Question: Tracer displacement of adatoms that cannot pass each other in a surface channel

I have adatoms in straight surface channels one site wide. An atom hops to a neighbouring site if that site is empty, two atoms can never swap places, and site exclusion is the sole interaction. The occupation is θ, the site spacing is a, and an isolated atom in the same channel diffuses with diffusivity D. For one marked atom I was given the long-time law

⟨x²⟩ = 2a [(1−θ)/θ] √(Dt/π)

Where do the √t and the factor (1−θ)/θ come from? And what does the law say for a nearly full channel, with 5 % of the sites vacant?

Answer

The law follows from counting how many atoms cross a fixed bond, and then asking how far the marked atom must move to account for that count. Here it is as six problems, each followed by its solution.

Conventions. Sites are numbered by integers i, and nᵢ is 1 for an occupied site and 0 for an empty one. An atom attempts to hop to each of its two neighbours at rate Γ, and an attempt succeeds if the target is empty. An isolated atom makes steps ±a at total rate 2Γ, so its mean square displacement is 2Γa²t. Setting this equal to 2Dt gives D = Γa².

There is no deposition or desorption during the time t. At the start the channel is in equilibrium: each site is occupied independently with probability θ, where 0 < θ < 1. Brackets ⟨…⟩ average over these starting configurations and over the hops. The channel has closed ends, which are moved to infinity before t is made large.

PROBLEM 1. How does an occupation remember its past?

Show that equilibrium is preserved by the hops, and that

⟨nᵢ(t) nₖ(0)⟩ − θ² = θ(1−θ) pᵢₖ(t),

where pᵢₖ(t) is the probability that a single random walker, with rate Γ to each side, goes from site k to site i in time t.

Solution. Replace the hopping rule by another one: at rate Γ, each bond exchanges the contents of its two sites.

– If one site is full and the other empty, the exchange is an allowed hop, and it has the right rate.
– If both are full or both are empty, the exchange leaves the occupations as they were.

The occupations therefore evolve in the same way under both rules. The identities of the atoms do not, so the exchange rule will be used for occupations alone. The marked atom keeps its place in the queue.

Under the exchange rule, the configuration at time t is a reshuffling of the initial one, and the reshuffling is chosen independently of the initial occupations. Reshuffling independent, equally distributed occupations gives independent occupations with the same θ. Equilibrium is preserved.

The content of any one site moves to the left or right at rate Γ each. It is a free random walker, whose probabilities obey, away from the ends,

dpᵢₖ/dt = Γ (pᵢ₊₁,ₖ + pᵢ₋₁,ₖ − 2pᵢₖ).

For a given starting configuration, the mean occupation at time t is thus

mean of nᵢ(t) = Σⱼ pᵢⱼ(t) nⱼ(0).

Multiply by nₖ(0) and average over the starting configurations. Different sites are independent, and each has variance θ − θ² = θ(1−θ). Only the term j = k contributes to the covariance, which is the stated result.

PROBLEM 2. How many atoms cross a fixed bond?

Let Q be the net number of atoms that cross the bond between sites 0 and 1 from left to right during t. Show that in the endless channel

⟨Q²⟩ = θ(1−θ) ⟨|r|⟩,

where r is the displacement, in sites, of a single free walker after time t.

Solution. Start with closed ends and let M sites lie to the right of the bond. Let N be the number of atoms on them. Atoms can enter or leave this region through the one bond, so

Q = N(t) − N(0).

Equilibrium is preserved, so ⟨Q⟩ = 0 and N has the same variance at both times, namely Mθ(1−θ). With Problem 1,

⟨Q²⟩ = 2θ(1−θ) [ M − Σ pᵢₖ(t) ], with i and k both on the right.

A walker that starts on the right is certain to be somewhere, so the pᵢₖ summed over all i and over the M starting sites k gives M. What remains in the bracket is the weight of walkers that started on the right and ended on the left:

⟨Q²⟩ = 2θ(1−θ) Σ pᵢₖ(t), with k on the right and i on the left.

Now move the ends away at fixed t. A walker starting r sites from the bond needs at least r steps to cross it, and the number of its attempts has a Poisson distribution with mean 2Γt. The tail of that distribution has a finite sum over r, so the limit may be taken term by term. In the endless channel pᵢₖ depends on the separation alone; call it pᵣ, with pᵣ = p₋ᵣ. There are r pairs of sites at separation r that straddle the bond. Hence

⟨Q²⟩ = 2θ(1−θ) Σ r pᵣ (sum over r ≥ 1) = θ(1−θ) ⟨|r|⟩.

This holds at every t, not just at long times. The exclusion has entered through the variance θ(1−θ).

PROBLEM 3. What is the mean distance of a free walker?

Show that with z = 2Γt

⟨|r|⟩ = z e^(−z) [I₀(z) + I₁(z)],

where the Iᵣ are modified Bessel functions, and find the leading term at long times.

Solution. The walker's distribution is

pᵣ(t) = e^(−z) Iᵣ(z).

To check this, use 2 dIᵣ/dz = Iᵣ₋₁ + Iᵣ₊₁ and dz/dt = 2Γ:

dpᵣ/dt = Γ e^(−z) (Iᵣ₋₁ + Iᵣ₊₁ − 2Iᵣ),

which is the rate equation of Problem 1. At t = 0 all the weight is at r = 0, because I₀(0) = 1 and the others vanish.

For the mean distance, use the recurrence 2r Iᵣ = z (Iᵣ₋₁ − Iᵣ₊₁). The sum then telescopes:

⟨|r|⟩ = e^(−z) Σ 2r Iᵣ (r ≥ 1)
= z e^(−z) Σ (Iᵣ₋₁ − Iᵣ₊₁) (r ≥ 1)
= z e^(−z) (I₀ + I₁).

For large z, insert the integral forms of I₀ and I₁:

⟨|r|⟩ = (z/π) ∫ (1 + cos k) e^(−z(1−cos k)) dk, from k = 0 to π.

Put k = u/√z. As z grows, 1 + cos k tends to 2 and z(1−cos k) tends to u²/2, so that

⟨|r|⟩ → (√z/π) ∫ 2 e^(−u²/2) du (u from 0 to ∞) = √(2z/π).

With z = 2Γt and Γ = D/a² this becomes

⟨|r|⟩ → 2√(Γt/π) = (2/a) √(Dt/π).

Together with Problem 2, the crossing number obeys

⟨Q²⟩ → θ(1−θ) (2/a) √(Dt/π).

This is the origin of the √t: the variance of the count grows as the distance a free walker covers, not as the square of that distance.

PROBLEM 4. What does the crossing number say about the marked atom?

The marked atom starts on site 0 and sits on site X at time t. Express Q through X and the occupations at time t. Does it matter that site 0 is now known to be occupied at the start?

Solution. Atoms cannot pass, so those ahead of the marked atom stay ahead. At the start they are exactly the atoms on sites 1, 2, 3, … Compare with time t:

– If X ≥ 1, all atoms that were ahead are still to the right of the bond. The additional ones there are the marked atom and any followers between the bond and it. Hence Q = n₁(t) + n₂(t) + … + n_X(t).
– If X ≤ −1, the atoms lost from the right side are those that were ahead and now sit between the marked atom and the bond. Hence Q = −[n_(X+1)(t) + … + n₀(t)].
– If X = 0, then Q = 0.

So |Q| is the number of atoms in a stretch of |X| sites.

As to the starting condition: the other sites remain independent with probability θ, but site 0 is occupied with certainty. In the exchange picture, filling that one site changes the content of at most one site at time t. It changes Q by at most 1, and the root mean square of Q by at most 1. Since that root mean square grows as t^(1/4), the leading term of ⟨Q²⟩ from Problem 3 stays the same.

PROBLEM 5. The tracer law

Show that at long times X may be replaced by Q/θ in the mean square, and derive the law for ⟨x²⟩ with x = aX.

Solution. A stretch of |X| sites holds θ|X| atoms on average. Write the deviation as S, so that Problem 4 reads

Q = θX + S(X).

The position X depends on the occupations, so S(X) cannot simply be averaged as if X were fixed. A bound that covers all stretches at once settles the matter.

Step 1: bound every stretch. Leave the extra atom on site 0 aside for a moment. For a fixed stretch of m sites the occupations at time t are independent, and Hoeffding's inequality gives

Prob(|S(m)| ≥ w) ≤ 2 exp(−2w²/m).

Choose any ε > 0 and let C be the largest value of S(m)² − εm² over all stretches to the left and right, with the empty stretch included. Adding the probabilities of all stretches and integrating over the value y that C may exceed gives

⟨C⟩ ≤ 2 Σ ∫ 2 exp[−2(εm² + y)/m] dy = 2 Σ m e^(−2εm), with m ≥ 1 and y from 0 to ∞.

This sum is finite and does not contain t. The extra atom changes S by at most 1, and (|S| + 1)² ≤ 2(S² + 1). Therefore

⟨S(X)²⟩ ≤ 2ε⟨X²⟩ + K, with K = 2(⟨C⟩ + 1) independent of t.

Step 2: bound the displacement. From θX = Q − S follows θ²X² ≤ 2(Q² + S²), and so

(θ² − 4ε) ⟨X²⟩ ≤ 2(⟨Q²⟩ + K).

Here ⟨X²⟩ is finite, because the number of steps of the marked atom is at most its Poisson number of attempts. Take ε < θ²/8. Then ⟨X²⟩ grows no faster than √t, with a prefactor that does not depend on ε.

Step 3: compare. Divide the bound of Step 1 by √t and let t grow. The term K/√t vanishes, and the rest is at most a constant times ε. Since ε can be made as small as desired, ⟨S(X)²⟩/√t tends to zero. The difference between θX and Q thus drops out of the leading term:

⟨X²⟩ → ⟨Q²⟩/θ².

Step 4: insert Problem 3.

⟨x²⟩ = a²⟨X²⟩ → (a²/θ²) θ(1−θ) (2/a) √(Dt/π)

⟨x²⟩ → 2a [(1−θ)/θ] √(Dt/π)

That is the law in the question. The factor (1−θ)/θ is now plain: the variance of an occupation supplies θ(1−θ), and the conversion from a number of atoms to a distance supplies 1/θ², since the mean spacing of the atoms is a/θ.

The premises were: no passing, site exclusion alone, hop rates equal to both sides and equal on all sites, an equilibrium start, an endless channel, and the limit of long times.

PROBLEM 6. The nearly full channel

A model channel has 5 % vacant sites. Assume a site spacing a = 0.4 nm and an isolated-atom diffusivity D = 1 × 10⁻¹⁰ cm²/s. Use the leading long-time term throughout.

(a) What is the root mean square displacement of a marked atom after 100 s, and what would it be for an isolated atom?
(b) How long does each take to reach a root mean square displacement of 10 nm?
(c) What changes if the vacancy fraction is halved?
(d) Let D = D₀ exp(−E/kT) with constant D₀ and E. Which activation energy does ⟨x²⟩ show at fixed θ and t?

Solution.

(a) The occupation is θ = 0.95, so (1−θ)/θ = 0.0526. The hop rate to each side is Γ = D/a² = 6.25 × 10⁴ s⁻¹. A free walker would be at a mean distance of

2√(Γt/π) = 2820 sites.

Multiplying by (1−θ)/θ gives ⟨X²⟩ = 148, and with a² this is

⟨x²⟩ = 23.8 nm².

The root mean square displacement is 4.87 nm, or 12.2 sites. For the isolated atom it is

√(2Dt) = 1410 nm,

larger by a factor of 290. The marked atom has the same hop rate towards an empty neighbour as the isolated one. What holds it back is the queue.

(b) Set ⟨x²⟩ = R² in the tracer law and solve for the time:

t = π R⁴ / {4a² D [(1−θ)/θ]²}.

For R = 10 nm this gives 1770 s. The isolated atom needs R²/(2D) = 0.00500 s. The first time grows as R⁴ and the second as R².

On logarithmic axes the line of the marked atom rises half as steeply as that of the isolated atom, so the gap between them widens with time. The curves show the root mean square displacement against t, from the leading long-time term for the marked atom and from √(2Dt) for the isolated one, with 5 % vacant sites, a = 0.4 nm and D = 1 × 10⁻¹⁰ cm²/s held fixed. The horizontal line marks R = 10 nm, which the marked atom reaches at the time found above.

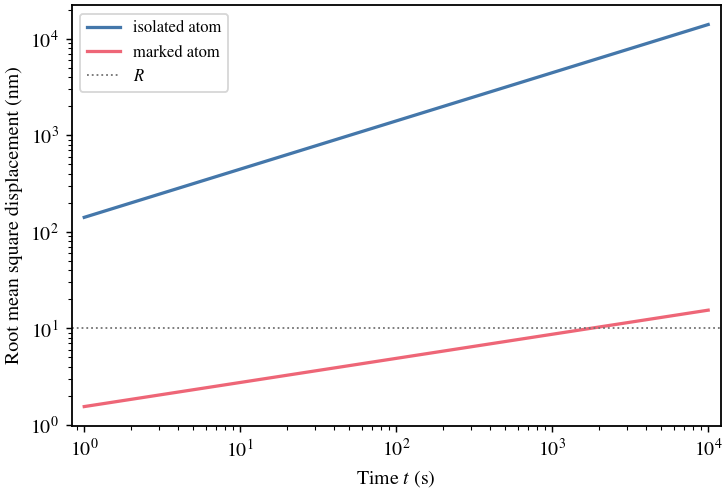

(c) Write v = 1 − θ for the vacancy fraction. The law contains v/(1−v), so replacing v by v/2 multiplies ⟨x²⟩ by

(1−v)/(2−v) = 0.487.

The root mean square displacement falls to 0.698 of its former value. To reach the same displacement as before, the atom needs a time longer by the factor 1/0.487², which is 4.21.

(d) At fixed θ and t the law gives ⟨x²⟩ ∝ √D, hence

⟨x²⟩ ∝ exp[−E/(2kT)].

An Arrhenius plot of ⟨x²⟩ has the slope of E/2. Reading ⟨x²⟩/(2t) as a diffusivity would therefore return half the barrier that governs an isolated atom. To recover D from a measured ⟨x²⟩ in this model, invert the law instead:

D = (π/t) {θ⟨x²⟩ / [2a(1−θ)]}².